# How the shortest time to form a silane monolayer responds to process changes

An oxidized wafer is immersed in an unstirred solution of octadecyltrichlorosilane in toluene at 0.1 mol/m³ (millimolar) and $T_0$ = 300 K. Diffusion sets a lower limit on the time needed to cover the silicon dioxide with a monolayer. If one condition changes, does that limit rise or fall, and by how much?

## The baseline

The flat, initially bare surface lies at $x=0$. The liquid fills $x>0$ and is at rest. The solute number density $n(x,t)$ starts at the uniform value $c$, the molar concentration times Avogadro's constant. It obeys $\partial_t n=D\,\partial_x^2 n$ with constant diffusion coefficient $D$ and no reaction in the liquid.

A perfectly absorbing surface imposes $n(0,t)=0$, so

$$n=c\,\operatorname{erf}\xi,\qquad \xi=\frac{x}{2\sqrt{Dt}}.$$

The flux onto the surface is $D\,\partial_x n(0,t)=c\sqrt{D/\pi t}$. Its time integral is the uptake per area,

$$\Gamma(t)=2c\sqrt{\frac{Dt}{\pi}}.$$

Setting this equal to the monolayer density $\Gamma_m$ gives

$$t_m=\frac{\pi\Gamma_m^2}{4Dc^2}=\frac{\pi\ell^2}{4D},\qquad \ell=\frac{\Gamma_m}{c}.$$

The length $\ell$ is the thickness of solution that holds one monolayer's worth of molecules.

For other surface kinetics, the density next to the surface is some $n_s(t)\ge 0$. Superposition of diffusion solutions gives the Ward–Tordai relation,

$$\Gamma(t)=2c\sqrt{\frac{Dt}{\pi}}-\sqrt{\frac{D}{\pi}}\int_0^t\frac{n_s(\tau)}{\sqrt{t-\tau}}\,d\tau .$$

The subtracted term is nonnegative, so under these premises no monolayer forms before $t_m$.

We assume $\Gamma_m$ = 5 nm⁻², a solvent viscosity $\eta_0$ = 0.0006 Pa s, and a solute that diffuses as a dilute no-slip sphere of radius $a$ = 0.5 nm. All results below belong to this model. The Stokes–Einstein law, $D=k_BT/(6\pi\eta a)$, gives $D$ = 7.32 × 10⁻¹⁰ m²/s. With $c$ = 6.02 × 10¹⁶ cm⁻³, we obtain $\ell$ = 83.0 µm and $t_m$ = 7.39 s.

## Predictions by reasoning

Each change starts from the baseline, with the other inputs held fixed.

**A. Halve the concentration.** The molecules must come from twice the depth. Diffusion time scales as distance squared, so the time quadruples.

**B. Lower the monolayer density to an assumed 4 nm⁻².** The length $\ell$ shrinks in proportion, and the time falls as its square.

**C. Warm the bath to 320 K.** Let the viscosity follow an Arrhenius law with an assumed activation energy $E$ = 0.1 eV. Higher thermal energy and lower viscosity both raise $D$, so the time falls.

**D. Let the solute arrive as clusters.** Assume compact spheres of $p$ = 8 molecules, all of which join the monolayer on arrival. The available and required numbers of clusters both fall by $p$, leaving $\ell$ unchanged. The larger radius lowers $D$, so the time rises.

**E. Replace the bath with a closed liquid layer of thickness $L$ = 100 µm.** Resupply from beyond $L$ is lost, so the time rises. For $L<\ell$ the layer holds too few molecules to finish.

**F. Give the surface a finite reactivity.** Let the flux be $kn_s$, with an assumed coverage-independent $k$ = 10 µm/s. Uptake now requires $n_s>0$, which makes the subtracted Ward–Tordai term positive. The time rises.

## Calculation

Write $t'$ for the changed time and use primes for changed inputs. Cases A to D follow from

$$\frac{t'}{t_m}=\left(\frac{\Gamma_m'}{\Gamma_m}\right)^2\left(\frac{c}{c'}\right)^2\frac{D}{D'}.$$

In C, the viscosity law and the Stokes–Einstein law combine to give

$$\frac{t'}{t_m}=\frac{T_0}{T'}\exp\left[\frac{E}{k_B}\left(\frac1{T'}-\frac1{T_0}\right)\right].$$

In D, the radius grows by $p^{1/3}$, and so does the time.

In E, zero flux at $x=L$ selects the modes $\sin(q\pi x/2L)$ with odd $q$ and initial amplitudes $4c/(q\pi)$. Subtracting the solute left in the layer from the initial amount gives

$$\Gamma=cL\left[1-\frac{8}{\pi^2}\sum_{q\ \mathrm{odd}}\frac{e^{-q^2\pi^2Dt/4L^2}}{q^2}\right].$$

This reaches $\Gamma_m$ at $Dt'/L^2$ = 0.634.

In F, the boundary condition $D\,\partial_x n=kn$ is met by

$$n=c\left[\operatorname{erf}\xi+e^{kx/D+z^2}\operatorname{erfc}(\xi+z)\right],\qquad z=k\sqrt{t/D}.$$

Integrating the flux $kn_s$ over time gives

$$\Gamma=\frac{cD}{k}\left[e^{z^2}\operatorname{erfc}z-1+\frac{2z}{\sqrt\pi}\right],$$

which reaches $\Gamma_m$ at $z$ = 1.62. Then $t'=z^2D/k^2$.

| Change | Predicted response | $t'/t_m$ | $t'$ (s) |
|---|---|---|---|
| A. Half concentration | longer | 4 | 29.6 |
| B. Lower monolayer density | shorter | 0.640 | 4.73 |
| C. Warmer bath | shorter | 0.736 | 5.44 |
| D. Clusters | longer | 2 | 14.8 |
| E. Thin liquid layer | longer | 1.17 | 8.65 |
| F. Finite reactivity | longer | 2.61 | 19.3 |

## Consequences for a recipe

All six calculated signs match the predictions, and halving the concentration produces the largest change. Because concentration enters squared, raising it by 17% shortens the limit as much as the warming in C does.

The liquid thickness acts as a threshold. The layer in E holds 1.20 monolayers' worth of solute and adds 17% to the time. A layer of 50 µm supplies at most 60% of a monolayer, however long the wafer stays in it.

Which changes only delay the monolayer, and which prevent it? The plot shows the uptake $\Gamma/\Gamma_m$ against time for the baseline, cases A, E and F, and the 50 µm layer, with all other inputs at their baseline values; above $\Gamma=\Gamma_m$ the curves merely continue the model, whose surface never saturates. The baseline reaches one monolayer at 7.39 s, E at 8.65 s, F at 19.3 s and A at 29.6 s, while the thinner layer follows the baseline at first and then levels off at 0.60 of a monolayer.

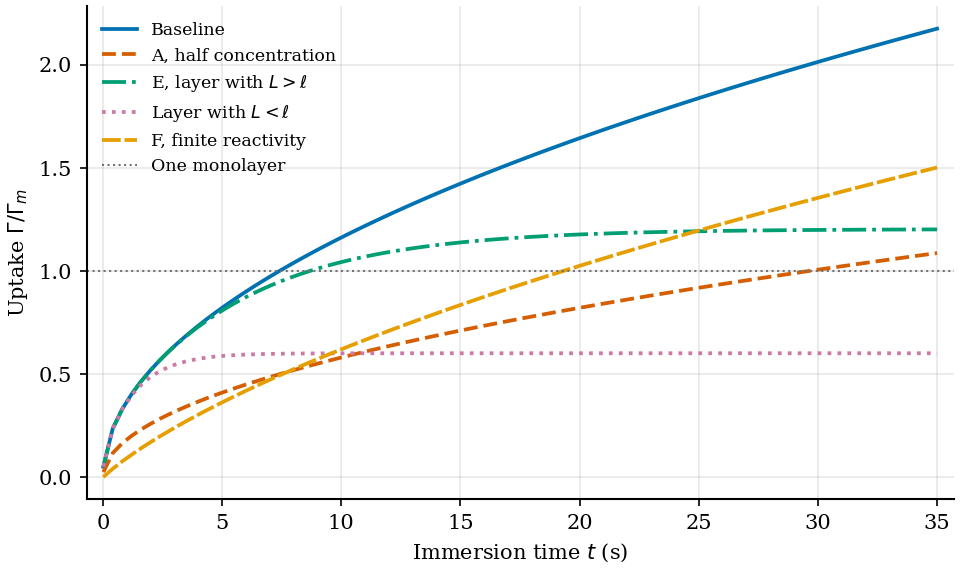

